**Examiner:** Four model atoms, bound by a Gupta potential, move for 990 fs. After each step $\Delta t$, a Berendsen thermostat multiplies all velocities by $\sqrt{1+(\Delta t/\tau)(T_0/T-1)}$, with $T_0=100$ K. What does that do to the temperature $T$?

**Student:** Kinetic energy goes as velocity squared, so each scaling changes $T$ by $(\Delta t/\tau)(T_0-T)$. An excess over $T_0$ therefore dies away as $e^{-t/\tau}$.

**Examiner:** Here are eight runs, each with its own $\tau$. Find your law among the curves, then look at the points from 170 fs upwards.

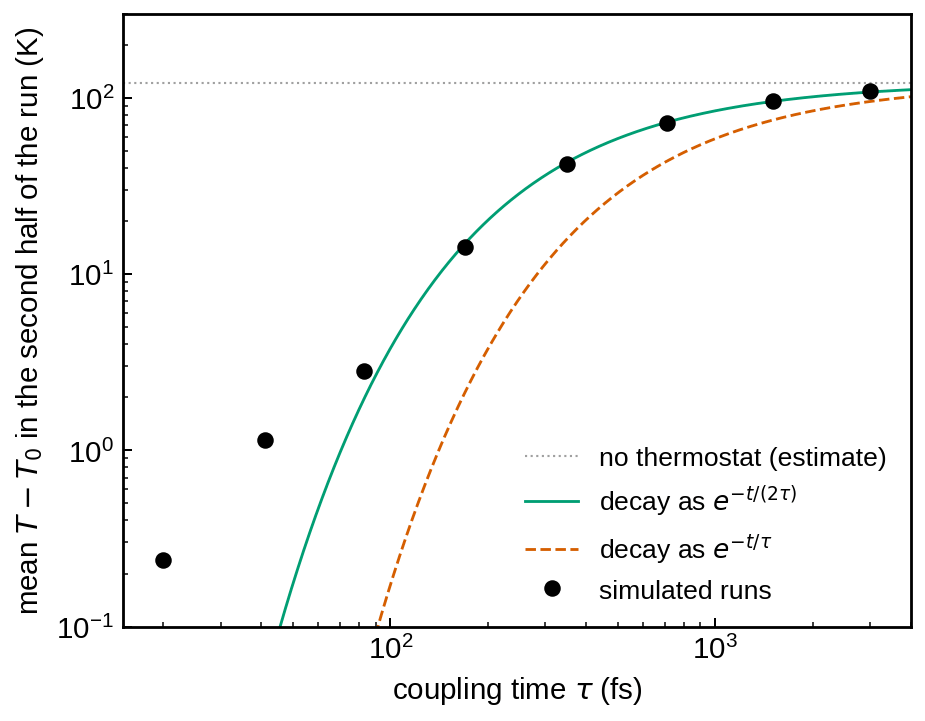

**Student:** They follow the other curve. My cooling is too fast.

**Examiner:** By how much? Use the run at $\tau=350$ fs.

**Student:** The dotted line puts the excess without a thermostat near 120 K. The point is near 40 K, so a factor of 3 has gone. The second half of the run is centred on about 740 fs, which gives a decay time of $740/\ln 3\approx 670$ fs. That is nearly $2\tau$.

**Examiner:** Where does the two come from?

**Student:** From the springs. The scaling removes only kinetic energy, but in near-harmonic vibration about half the excess is potential energy, and it keeps flowing back into motion. The thermostat drains one half while the cluster cools as a whole.

**Examiner:** So $\tau$ is the decay time of what?

**Student:** Of the kinetic excess if nothing refilled it.

**Examiner:** Now the two leftmost points. Why are they above the solid curve?

**Student:** That curve assumes energy is shared faster than it is drained, which fails for small $\tau$. With four atoms and one short run each, leftover fluctuations could also lift the mean. The plot can't separate the two.

**Examiner:** You want this mean within 10 K of the target. Which runs do you keep?

**Student:** The three on the left. But I wouldn't take heat capacities from their fluctuations: strong Berendsen coupling suppresses those of the kinetic energy.

Run time: the run behind this needed 0.13 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
